\section*{The water enhancement test for ruthenium loss}

\subsection*{Problem}

A sample of solid RuO$_2$ is held at $T=1200\ \mathrm{K}$ in a tube through which gas flows at a total pressure $P=1\ \mathrm{bar}$. Two runs are made, each with a total molar flow $\dot n=10^{-4}\ \mathrm{mol\,s^{-1}}$ and a duration $t=2 \times 10^{5}\ \mathrm{s}$. In the dry run the gas is a mixture of argon and oxygen with $p_{\mathrm{O_2}}=0.01\ \mathrm{bar}$. In the wet run steam replaces part of the argon, so that $p_{\mathrm{H_2O}}=0.5\ \mathrm{bar}$ while $p_{\mathrm{O_2}}$, $P$ and $\dot n$ keep their values. The solid is taken to vaporise by three reactions:
\begin{equation}
\mathrm{RuO_2(s)}+\tfrac12\,\mathrm{O_2(g)}\rightleftharpoons\mathrm{RuO_3(g)},
\label{eq:ru-r3}
\end{equation}
\begin{equation}
\mathrm{RuO_2(s)}+\mathrm{O_2(g)}\rightleftharpoons\mathrm{RuO_4(g)},
\label{eq:ru-r4}
\end{equation}
\begin{equation}
\mathrm{RuO_2(s)}+\mathrm{H_2O(g)}+\tfrac12\,\mathrm{O_2(g)}\rightleftharpoons\mathrm{RuO_2(OH)_2(g)}.
\label{eq:ru-rh}
\end{equation}
The oxyhydroxide is a candidate species, whose formation is the hypothesis under test. The equilibrium constants $K_3$, $K_4$ and $K_h$ of the three reactions are dimensionless and refer to the pure solid and to ideal gases at $p^\circ=1\ \mathrm{bar}$. Assume $K_3=5 \times 10^{-5}$ and $K_4=10^{-4}$ at this temperature. These are parameters of a model, and the numerical results below belong to that model. The mass of a formula unit of RuO$_2$ is $133.07\ \mathrm{amu}$, so that the molar mass is $M=133.07\ \mathrm{g\,mol^{-1}}$.

Use the following premises.
\begin{enumerate}
\item The gas is ideal, and no reactions other than \eqref{eq:ru-r3}--\eqref{eq:ru-rh} occur.
\item RuO$_2$ is the sole condensed phase. It has unit activity, takes up no water and is not used up.
\item The gas leaves the sample in equilibrium with it, and ruthenium is removed by this flow alone.
\item The vapours are dilute: the total flow and the pressures of oxygen and steam at the outlet are set equal to their inlet values.
\end{enumerate}

\noindent (a) Find the mass lost in the dry run.

\noindent (b) Derive the ratio $\rho$ of the wet loss to the dry loss. Evaluate it for an assumed trial value $K_h=3 \times 10^{-5}$, and check premise 4 for this case.

\noindent (c) Suppose instead that the comparison gives the made-up reading $\rho=1.01\pm0.04$, where the uncertainty marks firm limits. What follows for $K_h$ and for the standard Gibbs energy of reaction \eqref{eq:ru-rh}?

\noindent (d) What enhancement does this reading allow at the same temperature and steam pressure if the oxygen pressure is raised to $0.2\ \mathrm{bar}$, or if it is lowered?

\noindent (e) What ratio would be found with $K_h=0$ if the steam were added on top of the unchanged dry stream, at the same $P$ and $p_{\mathrm{H_2O}}$?

\subsection*{Solution}

\paragraph{(a) The dry loss.}
Define the reduced pressures $x=p_{\mathrm{O_2}}/p^\circ$ and $w=p_{\mathrm{H_2O}}/p^\circ$. Each gas has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, with $R$ the gas constant, and the solid has its standard chemical potential. At equilibrium $\sum_i\nu_i\mu_i=0$ for each reaction, where the stoichiometric coefficients $\nu_i$ are positive for products. With $K=\exp(-\Delta_rG^\circ/RT)$, the partial pressures of RuO$_3$, RuO$_4$ and RuO$_2$(OH)$_2$ are therefore
\begin{equation}
p_3=K_3\,x^{1/2}p^\circ,\qquad
p_4=K_4\,x\,p^\circ,\qquad
p_h=K_h\,w\,x^{1/2}p^\circ .
\label{eq:ru-pressures}
\end{equation}
During a run the amount of gas that passes the sample is $N=\dot n t=20\ \mathrm{mol}$. By Dalton's law and premises 3 and 4, it carries away an amount $n_i=Np_i/P$ of vapour $i$. Every vapour molecule contains one ruthenium atom and thus removes one formula unit from the solid. The mass lost is $M(n_3+n_4+n_h)$, or
\begin{equation}
\Delta m=MN\,\frac{p^\circ}{P}\,x^{1/2}\left(K_3+K_4x^{1/2}+K_hw\right).
\label{eq:ru-loss}
\end{equation}
In the dry run $w=0$, and Eq.~\eqref{eq:ru-pressures} gives $p_3=5.00 \times 10^{-6}\ \mathrm{bar}$ and $p_4=1.00 \times 10^{-6}\ \mathrm{bar}$. Hence
\begin{equation}
\Delta m_{\mathrm{dry}}
=133.07\ \mathrm{g\,mol^{-1}}\times20\ \mathrm{mol}\times
\frac{6.00 \times 10^{-6}\ \mathrm{bar}}{1\ \mathrm{bar}}
=16.0\ \mathrm{mg}.
\end{equation}
The trioxide carries $83.3\,\%$ of this loss.

\paragraph{(b) The wet/dry ratio.}
At fixed $T$ and $x$, the pressures $p_3$ and $p_4$ do not depend on $w$. Because the two runs also share $N$ and $P$, the factor in front of the bracket in Eq.~\eqref{eq:ru-loss} cancels from the ratio:
\begin{equation}
\rho=\frac{\Delta m_{\mathrm{wet}}}{\Delta m_{\mathrm{dry}}}
=1+\frac{p_h}{p_3+p_4}
=1+\frac{K_h\,w}{K_3+K_4x^{1/2}} .
\label{eq:ru-ratio}
\end{equation}
This result holds under premises 1--4 for two runs with equal $T$, $p_{\mathrm{O_2}}$, $P$ and $N$. The excess $\rho-1$ is proportional to the steam pressure and to $K_h$.

Here $x^{1/2}=0.100$ and $w=0.500$, and the denominator is $K_3+K_4x^{1/2}=6.00 \times 10^{-5}$. For the trial value,
\begin{equation}
\rho=1+\frac{3 \times 10^{-5}\times0.500}{6.00 \times 10^{-5}}=1.25,
\end{equation}
which corresponds to $p_h=1.50 \times 10^{-6}\ \mathrm{bar}$ and $\Delta m_{\mathrm{wet}}=20.0\ \mathrm{mg}$.

To check premise 4, read the changes in the amounts of oxygen, steam and total gas from reactions \eqref{eq:ru-r3}--\eqref{eq:ru-rh}:
\begin{equation}
\Delta n_{\mathrm{O_2}}=-\tfrac12n_3-n_4-\tfrac12n_h,\qquad
\Delta n_{\mathrm{H_2O}}=-n_h,\qquad
\Delta N=\tfrac12(n_3-n_h).
\label{eq:ru-balance}
\end{equation}
Relative to the respective inlet amounts, the magnitudes of these changes in the wet run are $4.25 \times 10^{-4}$, $3.00 \times 10^{-6}$ and $1.75 \times 10^{-6}$. Solving Eqs.~\eqref{eq:ru-pressures} and \eqref{eq:ru-balance} together for each run, with the outlet composition and outlet amount of gas in place of the inlet values, gives $\rho=1.24995$, against $1.25000$ from Eq.~\eqref{eq:ru-ratio}.

\paragraph{(c) The null result.}
The reading places $\rho$ between $0.970$ and $1.05$. This interval contains unity, so the reading is consistent with $K_h=0$. The largest excess that it allows is $\varepsilon=0.050$. Since $\rho$ increases with $K_h$ in Eq.~\eqref{eq:ru-ratio}, the condition $\rho-1\le\varepsilon$ is an upper bound on the constant:
\begin{equation}
K_h\le K_h^{\max}=\frac{\varepsilon\left(K_3+K_4x^{1/2}\right)}{w}
=\frac{0.050\times6.00 \times 10^{-5}}{0.500}=6.0 \times 10^{-6}.
\label{eq:ru-bound}
\end{equation}
Every value from zero to $K_h^{\max}$ fits the reading, which thus limits the abundance of the oxyhydroxide without excluding its existence. In the wet run $p_h\le3.0 \times 10^{-7}\ \mathrm{bar}$, and the oxyhydroxide carries at most the fraction $\varepsilon/(1+\varepsilon)=4.8\,\%$ of the ruthenium lost.

Equation~\eqref{eq:ru-loss} with $w=0$ allows the bound to be written in terms of the dry loss,
\begin{equation}
K_h^{\max}=\frac{\varepsilon\,\Delta m_{\mathrm{dry}}}{MN\,w\,x^{1/2}}\,\frac{P}{p^\circ},
\end{equation}
so that it can be evaluated without knowing $K_3$ and $K_4$ separately.

The standard Gibbs energy $\Delta_rG_h^\circ=-RT\ln K_h$ decreases as $K_h$ increases. The upper bound on $K_h$ is therefore a lower bound on this energy:
\begin{equation}
\Delta_rG_h^\circ\ge-RT\ln K_h^{\max}
=9.98\ \mathrm{kJ\,mol^{-1}}\times12.0
=120\ \mathrm{kJ\,mol^{-1}}.
\end{equation}
The inequality constrains the combination $\Delta_rH_h^\circ-T\Delta_rS_h^\circ$ of the standard reaction enthalpy and entropy at $1200\ \mathrm{K}$, and neither term by itself. Halving $\varepsilon$ would raise the limit by $RT\ln2=6.92\ \mathrm{kJ\,mol^{-1}}$.

\paragraph{(d) Other oxygen pressures.}
The equilibrium constants depend on temperature and not on gas composition. For another pair of runs at the same $T$, with reduced pressures $x'$ and $w'$ at which the premises hold, Eqs.~\eqref{eq:ru-ratio} and \eqref{eq:ru-bound} give
\begin{equation}
\rho'-1\le\frac{K_h^{\max}\,w'}{K_3+K_4\,(x')^{1/2}}<\frac{K_h^{\max}\,w'}{K_3}.
\end{equation}
With $w'=w$ and an oxygen pressure of $0.2\ \mathrm{bar}$, the enhancement is at most $3.2\,\%$. As the oxygen pressure is lowered, the allowed enhancement rises but stays below $6.0\,\%$. It remains finite because $p_3$ and $p_h$ both vary as $x^{1/2}$, which makes $p_h/p_3=K_hw/K_3$ independent of the oxygen pressure. For the same reason, repeating the test with less oxygen, at the same $w$ and $\varepsilon$, cannot bring the bound on $K_h$ below $\varepsilon K_3/w=5.0 \times 10^{-6}$.

\paragraph{(e) Steam added to the dry stream.}
Let $\phi=p_{\mathrm{H_2O}}/P=0.500$ be the mole fraction of steam. Adding steam at constant $P$ raises the amount of gas from $N$ to $N/(1-\phi)$ and lowers the reduced oxygen pressure from $x$ to $(1-\phi)x$. In Eq.~\eqref{eq:ru-loss} the two changes cancel for RuO$_4$, whose pressure is linear in $x$, but they multiply the RuO$_3$ loss by $(1-\phi)^{-1/2}$. With $K_h=0$ the ratio is then
\begin{equation}
\rho_{\mathrm{add}}=\frac{K_3(1-\phi)^{-1/2}+K_4x^{1/2}}{K_3+K_4x^{1/2}}=1.35.
\end{equation}
Inserting this ratio into Eq.~\eqref{eq:ru-ratio}, whose conditions it violates, would yield the apparent constant
\begin{equation}
K_h^{\mathrm{app}}=\frac{K_3}{w}\left[(1-\phi)^{-1/2}-1\right]=4.1 \times 10^{-5},
\end{equation}
which is $6.9$ times the bound of part (c). In this model the changes in flow and oxygen pressure produce, with no oxyhydroxide present, a larger enhancement than the trial oxyhydroxide of part (b) produces when steam replaces argon.

The curve for added steam, although it involves no oxyhydroxide, stays close to the straight line for the trial value $K_h=3 \times 10^{-5}$ at low steam pressure and then bends upward past it. Both show the wet/dry ratio against $p_{\mathrm{H_2O}}$ at $T=1200\ \mathrm{K}$ and $P=1\ \mathrm{bar}$, with $p_{\mathrm{O_2}}=0.01\ \mathrm{bar}$ in the dry run. The lowest line is Eq.~\eqref{eq:ru-ratio} with $K_h^{\max}=6.0 \times 10^{-6}$, the largest ratio that the reading of part (c) allows when steam replaces argon.

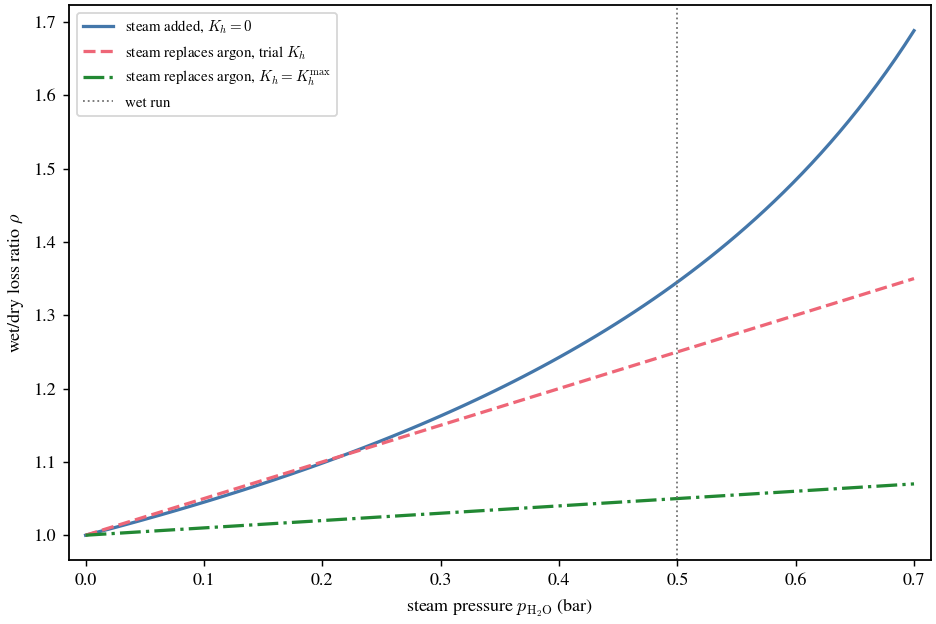

